Frozen shares in the U_out versus U_in line

A Hubbard parameter can be computed by linear response on top of a DFT+U solution that already contains a parameter U_in. The output U_out then depends on U_in. If a change dN of the shell occupation is shared among the orbitals as dλ_i = a_i dN, with Σ a_i = 1 and fixed a_i, the dependence is a straight line:

U_out = U_scf − U_in/m, with 1/m = Σ a_i².

The intercept of this line at U_in = 0 is U_scf. The assumption examined here is that the shares a_i are frozen: the same with and without the response of the Hubbard potential, and the same at every U_in. The Hubbard potential itself changes the shares, and this bends the line.

Conventions and premises

The λ_i are the eigenvalues of the occupation matrix of one Hubbard shell. They are counted per spin orbital, so 0 ≤ λ_i ≤ 1, and N = Σ λ_i. The Hubbard energy is

E_U = (U_in/2) Σ λ_i(1 − λ_i).

Its derivative with respect to λ_i is the potential U_in(1/2 − λ_i). A change dλ_i therefore changes the potential on orbital i by −U_in dλ_i.

A probe adds the same energy dα to every orbital of the shell. Four premises define the response.

1. The probe leaves the eigenvectors of the occupation matrix unchanged.
2. A total potential change dw_i on orbital i gives dλ_i = −k_i dw_i, with k_i > 0. Orbitals that do not respond are left out of all sums.
3. The Hartree and exchange-correlation potentials respond with a common shift U_scf dN of the shell.
4. U_scf and the k_i are constant along the branch of solutions that contains the DFT+U ground state in the fitted range of U_in.

The intercept means the value of U_out on this branch at U_in = 0, even if the solution computed there belongs to another branch.

Two responses are needed. The bare response χ₀ = dN/dα is taken with all potentials except the probe held fixed, including the Hubbard potential. The response χ = dN/dα is taken after all potentials have become self-consistent. The output is defined as

U_out = 1/χ₀ − 1/χ.

Where the assumption enters

Write k_T = Σ k_i. The bare response is χ₀ = −k_T, and its shares are b_i = k_i/k_T. With self-consistent potentials,

dλ_i = −k_i(dα + U_scf dN − U_in dλ_i).

Divide by k_i, insert dλ_i = a_i dN, multiply by a_i and sum over i. Because Σ a_i = 1, this gives

−1/χ = U_scf − U_in Σ a_i² + Σ a_i²/k_i.

Adding 1/χ₀ = −1/k_T yields

U_out = U_scf − U_in Σ a_i² + B,
B = Σ a_i²/k_i − 1/k_T = Σ (a_i − b_i)²/k_i.

The second form of B follows on expanding the square, since b_i/k_i = 1/k_T and both sets of shares sum to 1.

Frozen shares enter at two places. Setting a_i = b_i removes B, and it also makes Σ a_i² independent of U_in. Together these steps give the straight line with 1/m = Σ b_i². Both must be revised when the assumption is dropped: correcting the sum Σ a_i² alone would give a wrong coefficient.

The shares with a responding Hubbard potential

Solving the self-consistent equation for dλ_i gives

dλ_i = −g_i(dα + U_scf dN), g_i = k_i/(1 − k_i U_in),

for k_i U_in < 1. With G = Σ g_i, the actual shares are a_i = g_i/G. For a given common shift dα + U_scf dN, the Hubbard potential amplifies the response of an orbital by 1/(1 − k_i U_in), a factor that grows with k_i. Orbitals with a large bare response thus gain share at the expense of those with a small one.

Summing dλ_i gives χ = −G/(1 + U_scf G), and hence the closed form

U_out = U_scf + 1/G − 1/k_T.

If n responding orbitals have the same k, then G = nk/(1 − kU_in) and U_out = U_scf − U_in/n. The line is then straight with m = n, because equal amplification leaves the shares unchanged.

The first correction

Define S₂ = Σ b_i² and S₃ = Σ b_i³. To first order in U_in,

g_i = k_i(1 + k_T b_i U_in),
G = k_T(1 + k_T S₂ U_in),
a_i = b_i + k_T b_i(b_i − S₂)U_in.

The sum of squared shares becomes

Σ a_i² = S₂ + 2k_T(S₃ − S₂²)U_in.

In U_out this sum is multiplied by −U_in, so its change contributes −2k_T(S₃ − S₂²)U_in². The leading part of B is

B = k_T Σ b_i(b_i − S₂)² U_in² = k_T(S₃ − S₂²)U_in².

B cancels half of the first contribution. The result is

U_out = U_scf − S₂U_in − cU_in² + O(U_in³),
c = k_T(S₃ − S₂²) = k_T Σ b_i(b_i − S₂)².

The sum in c is the variance of b_i taken with weights b_i. Hence c ≥ 0, and c vanishes when all responding orbitals have equal k_i.

What the bend does to the intercept

Suppose that U_out is computed at U₁ and U₂, with 0 < U₁ < U₂, and a straight line is drawn through the two results. To second order its slope is −S₂ − c(U₁ + U₂). Continuing it to U_in = 0 gives

intercept = U_scf + cU₁U₂.

The extrapolation overestimates U_scf at this order. Halving both inputs divides this leading error by four.

The sign of the error also holds without the expansion. For k_i U_in < 1, the quantity 1/G is the minimum of

Σ a_i²(1/k_i − U_in)

over all shares with Σ a_i = 1. For any one choice of shares this expression is a straight line in U_in. A minimum over straight lines is concave, so U_out is a concave function of U_in. A line through two points of a concave curve lies on or above the curve outside the interval between them. Its intercept is therefore at least U_scf.

This conclusion uses premise 4. If instead k_i changes to k_i + κ_i U_in, the expansion of U_out acquires the further term

−(2/k_T) Σ (b_i − S₂)κ_i U_in².

It is of the same order as the bend from the changing shares, and reversing all κ_i reverses its sign. The size computed below is that of the share effect, with κ_i = 0.

Size for an iron impurity in a gate oxide

Take a model of an isolated iron impurity on a cubic site in a gate oxide, with its d shell as the single Hubbard shell. The five d orbitals of one spin respond and those of the other spin do not. Cubic symmetry divides the responding orbitals into two e_g orbitals with a common k_e and three t₂g orbitals with a common k_t.

The assumed parameters are k_e = 0.12 eV⁻¹, k_t = 0.03 eV⁻¹ and U_scf = 5 eV. The two inputs are U₁ = 2 eV and U₂ = 4 eV. The results belong to this model.

The bare response has k_T = 0.330 eV⁻¹. Each e_g orbital has the bare share 0.364, and each t₂g orbital has 0.0909. It follows that S₂ = 0.289, m = 1/S₂ = 3.46 and c = 0.00487 eV⁻¹. At U₂ the share of each e_g orbital has risen to 0.409, and that of each t₂g orbital has fallen to 0.0605.

The three levels of description give these values of U_out:

Frozen shares: 4.421 eV at U₁ and 3.843 eV at U₂.
With the quadratic term: 4.402 eV at U₁ and 3.765 eV at U₂.
Closed form: 4.400 eV at U₁ and 3.743 eV at U₂.

The straight line through the two closed-form values meets U_in = 0 at 5.056 eV. This is 0.056 eV above the assumed U_scf, an error of 1.1 percent. The leading formula cU₁U₂ accounts for 0.039 eV of it. The remaining 0.017 eV comes from the cubic and higher terms.

The closed form bends away below the frozen-share line as U_in grows, so the straight line through its values at U₁ and U₂ meets U_in = 0 above the true intercept. The quadratic term follows the bend at small U_in but underestimates it at larger U_in. Plotted is U_out minus the frozen-share line U_scf − S₂U_in, with k_e = 0.12 eV⁻¹, k_t = 0.03 eV⁻¹, U₁ = 2 eV and U₂ = 4 eV held fixed; U_scf cancels in this difference.

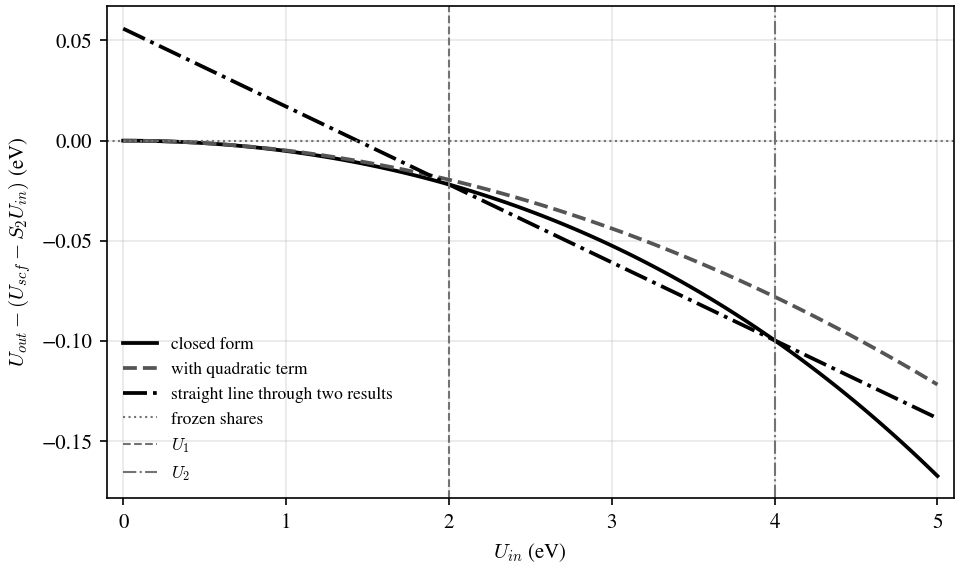

The slope is affected more strongly. Read as −1/m, it gives m = 3.05, whereas the bare shares give 3.46. The relative error of m is 12 percent, larger than that of the intercept. An effective number of responding orbitals read from the slope thus contains the redistribution caused by U_in.

The error of the intercept does not depend on the assumed U_scf, because 1/G − 1/k_T does not contain it. It depends on the spread of the k_i and on the two inputs.

Removing the error

The bare response resolved by orbital supplies every k_i. Under the four premises, a single calculation at U_in then determines

U_scf = U_out − 1/G + 1/k_T,

with no extrapolation. If the straight-line fit is retained, subtracting cU₁U₂ from its intercept removes the leading error. In the model this lowers the estimate from 5.056 eV to 5.017 eV, against the assumed 5 eV.